BOUNDS ON THE INTERSTITIAL FRACTION FROM RETARDED DIFFUSION

Question. A dopant diffuses more slowly while a surface reaction injects one kind of point defect. What does the slowdown alone say about the share of diffusion carried by interstitials?

Answer, proved below. Let r < 1 be the time-averaged diffusivity divided by its equilibrium value.
• Interstitial injection: f_I ≤ r.
• Vacancy injection: f_I ≥ 1 − r.
Interstitials and vacancies need not be in recombination equilibrium.

1. Symbols and premises

z: depth. t: time. t_a: duration of the anneal.
C: concentration of substitutional dopant.
C_I, C_V: concentrations of self-interstitials and vacancies, summed over charge states.
Star: value at thermal equilibrium, at the same temperature and Fermi level.
x = C_I/C_I*, y = C_V/C_V*. Both are ≥ 0, since concentrations are.

P1. The dopant moves as dopant–interstitial pairs and dopant–vacancy pairs; there is no third path.
P2. Each pairing reaction is in local equilibrium: C_AI = b_I C C_I and C_AV = b_V C C_V. Pairs are so dilute that C counts as the whole dopant concentration.
P3. Doping is intrinsic. The Fermi level is uniform and equal in all anneals compared, and drift in an electric field is dropped. At fixed temperature the coefficients b_I, b_V and the pair diffusivities d_I, d_V are then constants.
P4. C_I and C_V are uniform across the doped layer. They may change with time.
P5. The layer is buried: C and its gradient vanish at both ends of the region considered, fast enough for the boundary terms in section 3 to vanish.

Not assumed: C_I C_V = C_I* C_V*.

2. Diffusivity out of equilibrium

Add the fluxes of the two kinds of pair:

J = −d_I ∂C_AI/∂z − d_V ∂C_AV/∂z.

Insert P2. By P4, C_I and C_V pass through the derivative:

J = −(d_I b_I C_I + d_V b_V C_V) ∂C/∂z.

This is Fick's first law with

D = d_I b_I C_I + d_V b_V C_V.

At equilibrium,

D* = d_I b_I C_I* + d_V b_V C_V*.

Define the interstitial fraction at equilibrium:

f_I = d_I b_I C_I*/D*.

Both terms of D* are non-negative, so 0 ≤ f_I ≤ 1, and the vacancy term is (1 − f_I) D*. Divide D by D*:

ρ(t) = D/D* = f_I x + (1 − f_I) y.   (1)

f_I is defined at equilibrium. It therefore stays fixed while x and y change.

3. What a profile measures

By P4, D depends on time but not on depth, so

∂C/∂t = D(t) ∂²C/∂z².

Let M = ∫C dz be the dose. Three moments follow by integration by parts, with boundary terms zero by P5.

• Dose: dM/dt = D ∫C″ dz = 0.
• Centre: d/dt ∫zC dz = D ∫zC″ dz = −D ∫C′ dz = 0. The centre z₀ stays put.
• Spread: d/dt ∫(z − z₀)²C dz = D ∫(z − z₀)²C″ dz = 2D ∫C dz = 2DM.

Divide the last line by M and integrate over time. With σ² the variance of the profile and σ₀² its initial value,

σ²(t_a) = σ₀² + 2 ∫₀^{t_a} D dt.   (2)

No Gaussian shape is needed.

Take two identical samples. Anneal both for t_a at the same temperature: one in an inert ambient that keeps x = y = 1, the other under injection. Call the final widths σ_inert and σ_inj. From (2),

r = (σ_inj² − σ₀²)/(σ_inert² − σ₀²) = (1/t_a) ∫₀^{t_a} ρ dt.   (3)

Write ⟨…⟩ for the average over the anneal. Since f_I is constant, averaging (1) gives

r = f_I⟨x⟩ + (1 − f_I)⟨y⟩.   (4)

Equation (4) has the form of (1), so transients in the injection do no harm.

4. The two bounds

Interstitial injection: ⟨x⟩ ≥ 1, and ⟨y⟩ ≥ 0. Subtract f_I from (4):

r − f_I = f_I(⟨x⟩ − 1) + (1 − f_I)⟨y⟩ ≥ 0.

Hence f_I ≤ r.   (5)

Vacancy injection: ⟨y⟩ ≥ 1, and ⟨x⟩ ≥ 0. Subtract 1 − f_I from (4):

r − (1 − f_I) = f_I⟨x⟩ + (1 − f_I)(⟨y⟩ − 1) ≥ 0.

Hence f_I ≥ 1 − r.   (6)

Reading of (6): the vacancy path alone supplies at least (1 − f_I)D*, because vacancies are not depleted on average. The total has fallen to rD*. The vacancy share at equilibrium therefore cannot exceed r.

The depleted defect enters through the sign of its concentration alone. That is why no recombination law is needed.

5. No sharper bound follows from r alone

Vacancy injection, 0 < r < 1. Take any f_I with 1 − r ≤ f_I ≤ 1, and the constant ratios

y = 1, x = 1 − (1 − r)/f_I.

Then x ≥ 0, and (1) returns f_I − (1 − r) + 1 − f_I = r. Every value allowed by (6) is thus realised by an admissible state. At the limit f_I = 1 − r, that state has x = 0.

Interstitial injection, 0 < r < 1. Take any f_I with 0 ≤ f_I ≤ r, and

x = 1, y = (r − f_I)/(1 − f_I).

Then y ≥ 0, and (1) again returns r. Bound (5) is sharp as well.

The direction of injection is essential. If both defects may be undersaturated, x = y = r satisfies (1) for every f_I, and retardation says nothing.

Retardation is essential too. If r ≥ 1, the same choice x = y = r meets the condition for either kind of injection, again for every f_I.

6. Two consequences

Known supersaturation. Suppose a separate argument gives ⟨y⟩ ≥ s with s ≥ 1. Then (4) gives r ≥ (1 − f_I)s, so

f_I ≥ 1 − r/s.

With s = 1 this is (6).

Two experiments. Suppose the same dopant, at the same temperature and Fermi level, shows r_I < 1 under interstitial injection and r_V < 1 under vacancy injection. Then

1 − r_V ≤ f_I ≤ r_I.

This requires r_I + r_V ≥ 1. A smaller sum contradicts the premises.

7. What recombination equilibrium would add

Now add a premise, for this section alone: xy = 1 and y ≥ 1 at every moment of vacancy injection. Equation (1) becomes

ρ = f_I/y + (1 − f_I)y.

Step a: choose the branch. Factorise:

ρ − 1 = (y − 1)[(1 − f_I)y − f_I]/y.

Since r < 1, ρ < 1 at some moment. There y > 1 and (1 − f_I)y < f_I. Hence 1 − f_I < f_I, so f_I > 1/2.

Step b: bound the average. The arithmetic mean of two non-negative numbers is at least their geometric mean, so at every moment

ρ ≥ 2√[f_I(1 − f_I)].

The right side is constant, so r obeys the same inequality. Square it and use 4f_I(1 − f_I) = 1 − (2f_I − 1)²:

(2f_I − 1)² ≥ 1 − r².

By step a, 2f_I − 1 is positive. Therefore

f_I ≥ ½[1 + √(1 − r²)].   (7)

Comparison. For 0 < r < 1, 1 − r² = (1 − r)(1 + r) > (1 − r)². The right side of (7) therefore exceeds 1 − r/2, which exceeds 1 − r. Bound (7) is stronger than (6), and the gain comes entirely from the added premise.

8. Illustration: phosphorus in silicon, ammonia nitridation at 1000 °C

Model experiment. A buried phosphorus layer in silicon satisfies P1–P5. Nitridation of the bare surface in ammonia is taken to inject vacancies, ⟨y⟩ ≥ 1. The widths are made-up readings, so the results belong to this model experiment.

Duration of each anneal: t_a = 1800 s.
Initial width: σ₀ = 20 nm.
Width after the inert anneal: σ_inert = 60 nm.
Width after nitridation: σ_inj = 36 nm.

Diffusivities from (2):
D* = (σ_inert² − σ₀²)/(2t_a) = 8.89 × 10⁻¹⁵ cm²/s,
⟨D⟩ = (σ_inj² − σ₀²)/(2t_a) = 2.49 × 10⁻¹⁵ cm²/s.

Ratio from (3): r = 0.280. Diffusion is retarded, so (6) applies:

f_I ≥ 1 − r = 0.720.

Reading error. Let each width be uncertain by ±1 nm, with the same σ₀ for both samples. The ratio rises with σ_inj and falls with σ_inert. With s = σ₀²,

∂r/∂s = (σ_inj² − σ_inert²)/(σ_inert² − s)² < 0,

so r also falls with σ₀. The largest r therefore combines the largest σ_inj with the smallest σ_inert and σ₀: r = 0.3231. The bound becomes f_I ≥ 0.6769. Interstitials still carry more than half of the equilibrium diffusion in this model.

Role of recombination. With the nominal r, bound (7) would give f_I ≥ 0.980. To see that the readings alone do not justify this, take an assumed state with f_I = 0.8 and constant y = 1.2. Equation (1) then requires x = 0.0500. This is non-negative, so the state reproduces the measured r and respects (6). It has xy = 0.0600 instead of 1, and its f_I lies below the limit (7).

The plot below shows the lower bounds (6) and (7) on f_I under vacancy injection as functions of r, together with the assumed state at f_I = 0.8, y = 1.2. For 0 < r < 1 the limit (7) lies above (6), and at the nominal r = 0.280 the assumed state falls in the gap between them, which only the added premise xy = 1 would exclude.

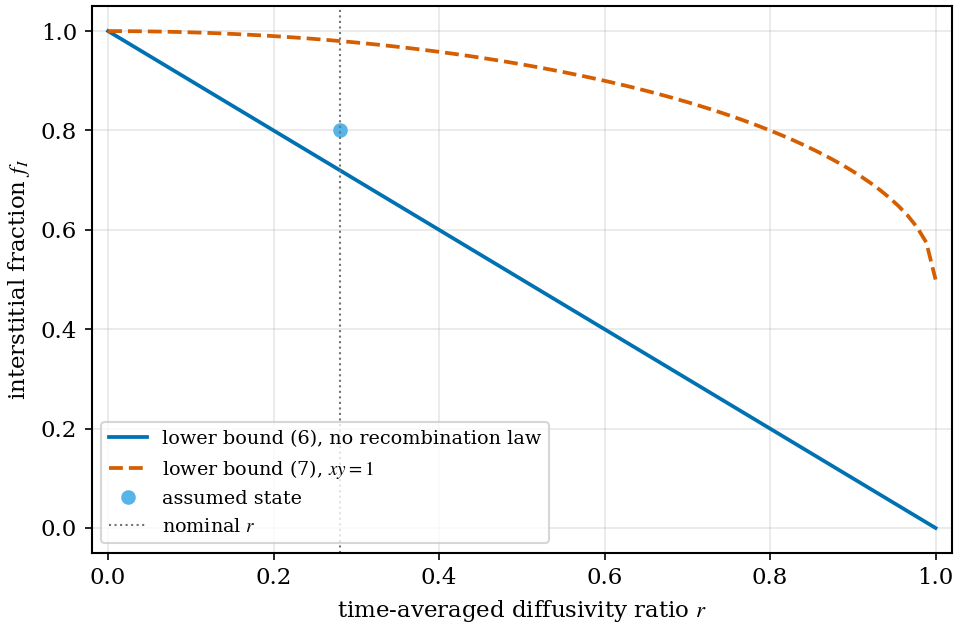

Result without recombination equilibrium: f_I ≥ 0.720 from the nominal widths, and f_I ≥ 0.6769 with the stated reading error.